\section*{Margin comments on the harmonic sampling errors of BAOAB}

A mode of mass $m$ and angular frequency $\omega>0$, coupled to a bath at temperature $T$, obeys the classical Langevin equations
\begin{equation}
dx=v\,dt,\qquad dv=-\omega^2x\,dt-\gamma v\,dt+\sqrt{2\gamma k_BT/m}\;dW ,
\label{eq:langevin}
\end{equation}
with finite friction $\gamma>0$ and a standard Wiener process $W$. One BAOAB step of length $h$ applies five moves in this order:
\begin{itemize}
\item B, half kick: $v\leftarrow v-\tfrac h2\omega^2x$;
\item A, half drift: $x\leftarrow x+\tfrac h2v$;
\item O, bath: $v\leftarrow\eta v+\sqrt{(1-\eta^2)k_BT/m}\;\xi$, with $\eta=e^{-\gamma h}$;
\item A again, then B again.
\end{itemize}
Each step draws a fresh $\xi$ of zero mean and unit variance, independent of all that came before. Angle brackets denote averages over these draws and over the initial state, whose second moments are finite. The claim to be proved is that, for $\omega h<2$, the values stored at the ends of steps settle to
\begin{equation}
\langle x^2\rangle=\frac{k_BT}{m\omega^2},\qquad
\langle v^2\rangle=\frac{k_BT}{m}\left(1-\frac{\omega^2h^2}{4}\right),\qquad \langle xv\rangle=0 .
\label{eq:claim}
\end{equation}

\subsection*{Beside ``the step is linear''}

\textbf{Problem 1.} Write the whole step as one matrix plus one noise vector.

\textbf{Solution.} Measure position and velocity in their canonical widths, and the step by one number:
\begin{equation}
q=x\sqrt{\frac{m\omega^2}{k_BT}},\qquad u=v\sqrt{\frac{m}{k_BT}},\qquad a=\frac{\omega h}{2}.
\label{eq:scale}
\end{equation}
The half kick becomes $u\leftarrow u-aq$, the half drift $q\leftarrow q+au$, and the bath move $u\leftarrow\eta u+\sqrt{1-\eta^2}\,\xi$. On the column $z=(q,u)^{\mathsf T}$ their matrices are
\begin{equation}
B=\begin{pmatrix}1&0\\-a&1\end{pmatrix},\quad
A=\begin{pmatrix}1&a\\0&1\end{pmatrix},\quad
O=\begin{pmatrix}1&0\\0&\eta\end{pmatrix}.
\end{equation}
The first move stands rightmost in the product, so $z_{n+1}=Mz_n+\sqrt{1-\eta^2}\,g\,\xi_n$ with
\begin{equation}
M=BAOAB=\begin{pmatrix}1-(1+\eta)a^2&(1+\eta)a\\-(1+\eta)a(1-a^2)&\eta-(1+\eta)a^2\end{pmatrix}.
\label{eq:M}
\end{equation}
The noise enters at O and passes through the last two moves, which gives
\begin{equation}
g=BA\begin{pmatrix}0\\1\end{pmatrix}=\begin{pmatrix}a\\1-a^2\end{pmatrix}.
\end{equation}

\subsection*{Beside ``the stationary variance''}

\textbf{Problem 2.} The article ``the'' presumes that the second moments converge, and to one limit. Show that $0<a<1$ secures both.

\textbf{Solution.} Both follow if the eigenvalues of $M$ lie inside the unit circle. The determinants of $A$ and $B$ are 1, so $\det M=\eta$. From \eqref{eq:M}, the trace is $(1+\eta)(1-2a^2)$. The characteristic polynomial is therefore
\begin{equation}
P(\lambda)=\lambda^2-(1+\eta)(1-2a^2)\lambda+\eta ,
\end{equation}
and its values at the two real points of the unit circle are
\begin{equation}
P(1)=2(1+\eta)a^2,\qquad P(-1)=2(1+\eta)(1-a^2).
\label{eq:ends}
\end{equation}
If the roots form a complex pair, each has squared modulus $\eta<1$. If they are real, both values in \eqref{eq:ends} are positive, so neither $1$ nor $-1$ separates the roots or coincides with one. Two roots above $1$, or two below $-1$, would have a product above $1$, whereas the product is $\eta$. Two real roots therefore lie between $-1$ and $1$.

Now let $\Sigma_n=\langle z_nz_n^{\mathsf T}\rangle$. Since $\xi_n$ is independent of $z_n$ and has zero mean,
\begin{equation}
\Sigma_{n+1}=M\Sigma_nM^{\mathsf T}+(1-\eta^2)\,gg^{\mathsf T}.
\label{eq:lyap}
\end{equation}
The difference $D_n$ of two solutions obeys $D_n=M^nD_0(M^{\mathsf T})^n$, which tends to zero. Hence any fixed point of \eqref{eq:lyap} is the sole one, and every start leads to it. The mean $\langle z_n\rangle=M^n\langle z_0\rangle$ also vanishes in the limit, so limiting second moments are variances.

For $a>1$, $P(-1)$ is negative and one root lies below $-1$. A mean displacement along its eigenvector then grows without bound. This is where $\omega h<2$ comes from, and friction does not shift it.

\subsection*{Beside ``a short calculation gives''}

\textbf{Problem 3.} Find the fixed point without solving three linear equations.

\textbf{Solution.} Take the candidate $\Sigma=\mathrm{diag}(1,\,1-a^2)$ and carry it through the five moves. A matrix move $X$ sends $\Sigma$ to $X\Sigma X^{\mathsf T}$; the bath move also adds $1-\eta^2$ to the velocity variance.

\begin{center}
\begin{tabular}{lccc}
after & $\langle q^2\rangle$ & $\langle u^2\rangle$ & $\langle qu\rangle$\\ \hline
start & $1$ & $1-a^2$ & $0$\\
B & $1$ & $1$ & $-a$\\
A & $1-a^2$ & $1$ & $0$\\
O & $1-a^2$ & $1$ & $0$\\
A & $1$ & $1$ & $a$\\
B & $1$ & $1-a^2$ & $0$
\end{tabular}
\end{center}

For instance, the first drift gives $\langle(q+au)^2\rangle=1-2a^2+a^2=1-a^2$ and $\langle(q+au)u\rangle=-a+a=0$. The bath move then meets a velocity that has unit variance and no correlation with position. It returns $\eta^2+(1-\eta^2)=1$ and leaves the correlation at zero, whatever $\eta$ is. That row is the reason why friction drops out of the result.

The last row repeats the first, so the candidate is a fixed point, and by Problem 2 it is the limit. Undoing the scaling \eqref{eq:scale} gives \eqref{eq:claim}.

\subsection*{Beside ``the velocity variance''}

\textbf{Problem 4.} At which point of the step is the velocity read, and what does the choice change? Can a hotter bath repair the end-of-step reading?

\textbf{Solution.} The table answers the first question. At the end of a step the position variance is canonical and the velocity variance is low by the fraction $a^2$. Around the bath move the roles are exchanged. After the first half kick both variances are canonical, and the error sits in the correlation $\langle qu\rangle=-a$, which is zero in the canonical law. The mean energy, $\tfrac12k_BT\langle q^2+u^2\rangle$, depends on the reading point accordingly:
\begin{equation}
\langle E\rangle_{\text{end}}=k_BT\left(1-\frac{a^2}{2}\right),\qquad
\langle E\rangle_{\text{after first B}}=k_BT .
\end{equation}
No row of the table has the canonical entries $(1,1,0)$, so the joint law of position and velocity is not canonical at any of these points.

For the second question, define the kinetic temperature of the mode at the end of a step as
\begin{equation}
T_{\text{kin}}=\frac{m\langle v^2\rangle}{k_B}=T(1-a^2).
\label{eq:tkin}
\end{equation}
A bath set to $T/(1-a^2)$ makes this reading equal to $T$. All variances are proportional to the bath temperature, so the position variance, which was right, becomes too large by the factor $1/(1-a^2)$. The repair moves the error into the configurations.

\subsection*{Beside ``a mode of the crystal''}

\textbf{Problem 5.} A simulation applies BAOAB to Cartesian atomic coordinates. Why may one normal mode be treated alone?

\textbf{Solution.} Take a harmonic crystal of equal masses $m$, with displacements $s_i$, symmetric force constants $\Phi_{ij}$, the same $\gamma$ for every coordinate and independent noises $\xi_i$. Let $e$ be a real eigenvector with $\sum_j\Phi_{ij}e_j=m\omega^2e_i$ and $\sum_ie_i^2=1$, and set $x=\sum_ie_is_i$. The projected force is
\begin{equation}
-\sum_{ij}e_i\Phi_{ij}s_j=-m\omega^2x ,
\end{equation}
so the kicks act on $x$ as on a single oscillator of mass $m$. The drifts and the damping are the same for all coordinates and keep their form. The projected noise $\sum_ie_i\xi_i$ has zero mean and variance $\sum_ie_i^2=1$. Every move on the crystal is thus the corresponding move on the mode, and \eqref{eq:claim} applies to it.

\subsection*{Beside ``a step of 2 fs''}

\textbf{Problem 6.} Apply the result to a silicon optical mode at 1000 K with $h=2$ fs. Which step keeps the kinetic error of this mode at 0.1\,\%?

\textbf{Solution.} The compiled TO wavenumber of silicon is $\tilde\nu=517$ cm$^{-1}$ (300 K, Ioffe Institute). The model assumes that the mode is harmonic and keeps this wavenumber at 1000 K. With $c$ the speed of light,
\begin{equation}
\omega=2\pi c\tilde\nu=97.4\ \text{rad/ps},\qquad \omega h=0.195,\qquad a^2=0.00948.
\end{equation}
The condition $\omega h<2$ holds; for this mode it allows steps below $2/\omega=20.5$ fs.

With the atomic mass $m=28.085$ amu, the root-mean-square normal coordinate at the end of a step is
\begin{equation}
\sqrt{\langle x^2\rangle}=\sqrt{\frac{k_BT}{m\omega^2}}=5.59\ \text{pm},
\end{equation}
the canonical value of the classical model. The velocities stored at the same instant give, by \eqref{eq:tkin},
\begin{equation}
T_{\text{kin}}=990.5\ \text{K},
\end{equation}
which is 9.48 K below the bath. Raising the bath to 1009.6 K would restore the reading and inflate the position variance by 0.957\,\%.

A relative kinetic error $\varepsilon$ requires $a^2=\varepsilon$, hence
\begin{equation}
h=\frac{2\sqrt{\varepsilon}}{\omega}=0.649\ \text{fs}\qquad\text{for }\varepsilon=0.1\,\% .
\end{equation}
That shorter step is needed if end-of-step velocities serve as the thermometer. If the velocities are read after the first half kick, the variance is $k_BT/m$ already at 2 fs. The position variance requires no change in either case.

How far do the temperatures inferred from end-of-step positions and velocities depart from the bath as the step grows? The plot shows $m\omega^2\langle x^2\rangle/k_B$ and $T_{\text{kin}}$ against $h$ for the silicon mode, with the bath held at 1000 K and the wavenumber at 517 cm$^{-1}$. The position value stays at the bath temperature throughout, while $T_{\text{kin}}$ is only slightly low at 2 fs but falls quadratically towards zero as $h$ approaches the stability limit $2/\omega$.

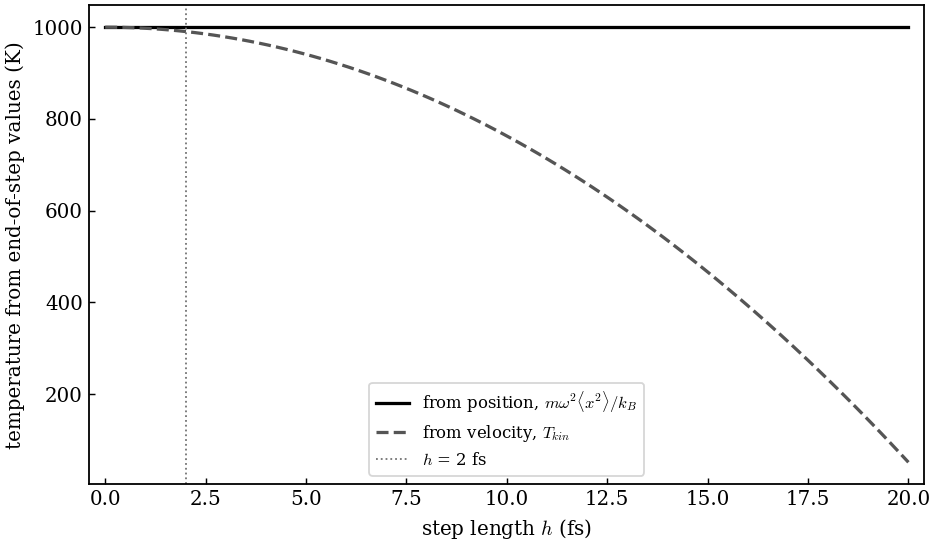

